Circular transfer-length structure: Ti/Pt/Au on a boron-doped diamond layer

1. Model, signs and result

I treat the structure as a model system. A conducting layer of boron-doped diamond carries a Ti/Pt/Au disc of radius r₁. A bare ring r₁ < r < r₂ surrounds the disc, and a second Ti/Pt/Au contact covers the layer everywhere beyond r₂. I want the resistance R between the two metals in the steady state.

Premises for both routes:

(a) The layer is a thin sheet with one sheet resistance R_s, the same in the gap and under the metal. The sheet current per unit width is J = −∇φ/R_s, where φ is the potential of the layer.
(b) Each metal is an equipotential. The disc sits at U and the outer metal at 0.
(c) The contact is linear. The current per unit area from metal to layer is (V_metal − φ)/ρ_c, with one specific contact resistivity ρ_c.
(d) Current enters and leaves the layer through the contact areas alone. There are no line sources at the metal edges and no point sources, so φ and the normal component of J are continuous at r₁ and r₂.
(e) Far out, φ and its gradient stay bounded.

The total current i runs from the disc metal through the layer to the outer metal and counts as positive in that direction. I write i in lower case because I₀ and I₁ are modified Bessel functions of the first kind. K₀ and K₁ are those of the second kind.

Charge conservation in the sheet says that the divergence of J equals the current fed in per unit area:

−∇²φ/R_s = (V_metal − φ)/ρ_c under a metal,
∇²φ = 0 in the gap.

The transfer length is L_T = √(ρ_c/R_s). Under the disc I use the voltage across the contact, u = U − φ. Under the outer metal the voltage across the contact, counted from layer to metal, is φ itself. Then

∇²u = u/L_T² for r < r₁,   (1)
∇²φ = 0 for r₁ < r < r₂,   (2)
∇²φ = φ/L_T² for r > r₂.   (3)

The result to be derived, with a = r₁/L_T and b = r₂/L_T, is

R = (R_s/2π) [ ln(r₂/r₁) + (L_T/r₁) I₀(a)/I₁(a) + (L_T/r₂) K₀(b)/K₁(b) ].   (4)

2. Route one: solve the radial equation and match

First I reduce the problem to one variable. The equations are linear and the structure is round. If φ solves them, so does φ rotated about the axis, and so does the average over all rotations. The average has the same U and the same i, so I may work with a potential that depends on r alone.

Under the disc. With x = r/L_T, equation (1) becomes

u″ + u′/x − u = 0,

where the prime means d/dx. This is the modified Bessel equation of order zero, with general solution

u = A I₀(x) + B K₀(x).

The derivatives are I₀′ = I₁ and K₀′ = −K₁. The B term drives a current through a circle of radius r that is proportional to x K₁(x), and this tends to 1 as x → 0. It would need a point source at the centre, which premise (d) excludes. Hence B = 0.

The outward current through the circle r₁ is the total current. Since ∂φ/∂r = −∂u/∂r,

i = (2πr₁/R_s) (∂u/∂r at r₁) = (2πr₁/R_s) A I₁(a)/L_T.

The voltage across the contact at the disc edge is u(r₁) = A I₀(a). Dividing,

u(r₁)/i = (R_s/2π) (L_T/r₁) I₀(a)/I₁(a).   (5)

In the gap. No current enters or leaves the sheet here, so each circle carries the same i:

−2πr (dφ/dr)/R_s = i.

Integration from r₁ to r₂ gives

φ(r₁) − φ(r₂) = (i R_s/2π) ln(r₂/r₁).   (6)

Under the outer metal. Equation (3) has the same general solution. I₀(x) grows without bound as x → ∞, while K₀(x) decays. Premise (e) therefore leaves φ = C K₀(r/L_T). The current that arrives at r₂ is

i = −(2πr₂/R_s) (dφ/dr at r₂) = (2πr₂/R_s) C K₁(b)/L_T,

and φ(r₂) = C K₀(b), so

φ(r₂)/i = (R_s/2π) (L_T/r₂) K₀(b)/K₁(b).   (7)

Matching. The potential is continuous at both edges, so the applied voltage splits as

U = [U − φ(r₁)] + [φ(r₁) − φ(r₂)] + φ(r₂).

The three brackets are (5), (6) and (7) times i. Dividing by i gives (4).

3. Route two: Green's identity with test functions

Here I neither solve for the potential nor make it radial. I relate edge voltages to the total current by integrating the unknown φ(r, θ) against known functions. The tool is Green's second identity for a region D with outward normal n:

∫_D (w∇²u − u∇²w) dA = ∮ (w ∂u/∂n − u ∂w/∂n) ds.   (8)

If u and w obey the same equation ∇²f = f/L_T², or are both harmonic, the left side vanishes. A bar over a symbol means the average over a circle.

Under the disc. For any direction α the function exp[(x cos α + y sin α)/L_T], with x and y now Cartesian coordinates, satisfies ∇²f = f/L_T², because cos²α + sin²α = 1. I average it over all directions:

w(r) = (1/2π) ∫₀^{2π} exp[(r/L_T) cos α] dα.

A rotation of the point (x, y) shifts α and leaves the full-circle integral unchanged, so w depends on r alone and can be written as above. On the boundary r = r₁ both w and w′ = dw/dr are constants and leave the contour integrals. Equation (8) becomes

w(r₁) ∮ (∂u/∂r) ds = w′(r₁) ∮ u ds.

The left contour integral is R_s i, because ∂u/∂r = −∂φ/∂r is R_s times the outward sheet current. The right one is 2πr₁ ū₁, with ū₁ the edge average of U − φ. Thus

ū₁ = (R_s i/2πr₁) w(r₁)/w′(r₁).

The two values of the test function are integral representations of Bessel functions:

w(r₁) = (1/2π) ∫₀^{2π} exp(a cos α) dα = I₀(a),
L_T w′(r₁) = (1/2π) ∫₀^{2π} cos α exp(a cos α) dα = I₁(a).

So ū₁/i = (R_s/2π)(L_T/r₁) I₀(a)/I₁(a).   (9)

In the gap. Now φ is harmonic, and so is w = ln(r/r₁). The region has two boundaries. On r₁ the normal points inward along the radius, and w = 0 there. On r₂ the integral of ∂φ/∂r is −R_s i. The boundary terms of (8) are

at r₂: −R_s i ln(r₂/r₁) − 2πφ̄₂,
at r₁: +2πφ̄₁.

Their sum is zero, so

φ̄₁ − φ̄₂ = (R_s i/2π) ln(r₂/r₁).   (10)

Under the outer metal. I need a test function that decays. I take

w(r) = ∫₀^∞ exp(−ξ cosh s) ds, with ξ = r/L_T.

To see that it obeys the right equation I differentiate under the integral:

d²w/dξ² + (1/ξ) dw/dξ − w = ∫₀^∞ [cosh²s − 1 − (cosh s)/ξ] exp(−ξ cosh s) ds.

Since cosh²s − 1 = sinh²s, the integrand equals −(1/ξ) d/ds[sinh s exp(−ξ cosh s)]. The bracket vanishes at s = 0 and as s → ∞, so the integral is zero and ∇²w = w/L_T².

I apply (8) to the ring between r₂ and a large circle of radius ϱ. For ξ ≥ 1 I have exp(−ξ cosh s) ≤ exp(−(ξ − 1)) exp(−cosh s), because cosh s ≥ 1. Both w and dw/dξ are therefore bounded by a constant times exp(−ξ). The circumference grows like ϱ, and φ and its gradient stay bounded, so the contribution of the large circle goes to zero as ϱ → ∞. What remains at r₂ is

w(r₂) ∮ (∂φ/∂r) ds = w′(r₂) ∮ φ ds, that is, −R_s i w(r₂) = 2πr₂ φ̄₂ w′(r₂).

Again the values are integral representations:

w(r₂) = ∫₀^∞ exp(−b cosh s) ds = K₀(b),
−L_T w′(r₂) = ∫₀^∞ cosh s exp(−b cosh s) ds = K₁(b).

So φ̄₂/i = (R_s/2π)(L_T/r₂) K₀(b)/K₁(b).   (11)

Sum. The disc metal has one potential, so ū₁ = U − φ̄₁. Then U = ū₁ + (φ̄₁ − φ̄₂) + φ̄₂, and (9), (10) and (11) give (4) again.

4. What each route assumes

Both routes rest on premises (a) to (e). They differ in the mathematics between these premises and the result.

Route one uses
– linearity and roundness, to replace φ by its rotational average;
– the general solution of the modified Bessel equation, with two constants in each contact region;
– the absence of a point source at the centre and boundedness at infinity, to remove one constant in each.
It returns the rotationally averaged potential at every radius, not just at the edges.

Route two uses
– Green's identity, hence a potential smooth enough inside each region for (8) to hold;
– test functions that are written down and verified, with no appeal to a general solution;
– boundedness of φ and its gradient far out, to drop the large circle.
It never needs φ to be radial. It returns edge averages and total currents, which is what R requires.

Suppose a probe feeds current into the gap off the axis. The potential then depends on θ, and (10) no longer applies because the gap contains a source. The derivation of (9) used the disc region alone, so (9) still links the average contact voltage at the disc edge to the current that crosses that edge. The same holds for (11) at r₂, with i there meaning the current that crosses r₂.

Both routes also show what changes if the layer under the metal has its own sheet resistance R_k. Each contact equation lives in its own region, so the two contact terms in (4) take R_k in place of R_s and √(ρ_c/R_k) in place of L_T. The logarithm keeps R_s.

5. Check by heat

The power i²R must equal the heat released in the sheet and at the contacts. This tests the prefactors, because it uses squares of the fields instead of edge voltages. Per unit area the sheet releases |∇φ|²/R_s and a contact releases (contact voltage)²/ρ_c.

Under the disc u = A I₀(x), with x = r/L_T again and A = i R_s/[2πa I₁(a)]. Both kinds of heat together give

P_disc = (2πA²/R_s) ∫₀^a x [I₀² + I₁²] dx.

From (x I₁)′ = x I₀ and I₀′ = I₁ I get (x I₀ I₁)′ = x(I₀² + I₁²). The integral is a I₀(a) I₁(a), and

P_disc/i² = (R_s/2π) I₀(a)/[a I₁(a)],

which is the disc term of (4). In the outer region (x K₀ K₁)′ = −x(K₀² + K₁²) gives the K term in the same way. The gap gives (R_s/2π)∫dr/r, the logarithm. The heat balance closes term by term.

6. Numbers for the model

I assume R_s = 1000 Ω per square and ρ_c = 10⁻³ Ω cm². They are model parameters, so the resistances below belong to the model. The transfer length is L_T = 10 µm. I choose r₁ = 20 µm and r₂ = 30 µm, which makes a = 2 and b = 3.

Bessel ratios: I₀(a)/I₁(a) = 1.43 and K₀(b)/K₁(b) = 0.865.

Disc contact: 114.0 Ω
Gap: 64.5 Ω
Outer contact: 45.9 Ω
Total R: 224.5 Ω

7. Limits and the straight-edge formula

As the argument grows, I₀/I₁ and K₀/K₁ both tend to 1. For r₁ and r₂ much larger than L_T, (4) therefore goes over into

R_line = (R_s/2π) [ ln(r₂/r₁) + L_T/r₁ + L_T/r₂ ].   (12)

The integral representations of route two fix the sign of each correction. Since cos α ≤ 1, I₀ exceeds I₁, and the disc term in (12) is too small. Since cosh s ≥ 1, K₀ is less than K₁, and the outer term in (12) is too large. 

For the model (12) gives 197.2 Ω, below the full result. If I took the full R as a reading, with R_s known, and inverted (12) for the transfer length, I would find

L_line = [2πR/R_s − ln(r₂/r₁)]/(1/r₁ + 1/r₂) = 12.1 µm.

The contact resistivity R_s L_line² would then come out 1.45 times the value I put in. For these radii the Bessel ratios have to stay in the analysis.

In the opposite limit, r₁ much smaller than L_T, the series I₀(a) ≈ 1 and I₁(a) ≈ a/2 turn the disc term into

(R_s/2π)(2L_T²/r₁²) = ρ_c/(πr₁²).

This is the contact resistivity divided by the disc area: the whole disc carries current evenly.

The passage of the disc term in (4) from this small-disc limit to the straight-edge form in (12) is plotted against r₁, with R_s = 1000 Ω per square and ρ_c = 10⁻³ Ω cm² held fixed. The full term lies above both limiting forms and approaches one at each end. The two forms cross at r₁ = 2L_T, which is the disc radius chosen for the model, and there neither can replace the Bessel ratio.

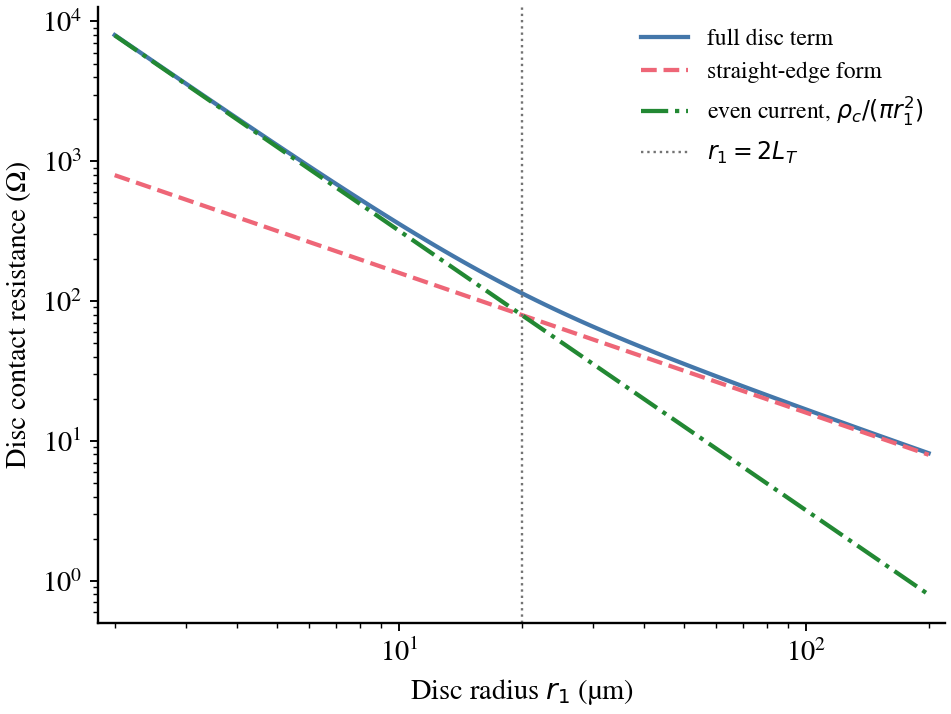

8. How far the outer metal has to reach

Route one also handles an outer metal and layer that both end at r₃, with no current across that edge. With d = r₃/L_T, the potential for r₂ < r < r₃ whose slope vanishes at r₃ is proportional to

I₁(d) K₀(r/L_T) + K₁(d) I₀(r/L_T).

The ratio K₀(b)/K₁(b) in (4) is then replaced by

[K₀(b) I₁(d) + K₁(d) I₀(b)] / [K₁(b) I₁(d) − K₁(d) I₁(b)].   (13)

The numerator gains a positive term and the denominator loses one, so a finite outer contact raises R. As d → ∞, K₁(d)/I₁(d) tends to zero and (13) returns to K₀(b)/K₁(b). For r₃ = 60 µm the model gives R = 224.7 Ω, an increase of 0.24 Ω over the unbounded contact. The condition "extending far" thus means that K₁(d)/I₁(d) is small enough for the accuracy I want in (13).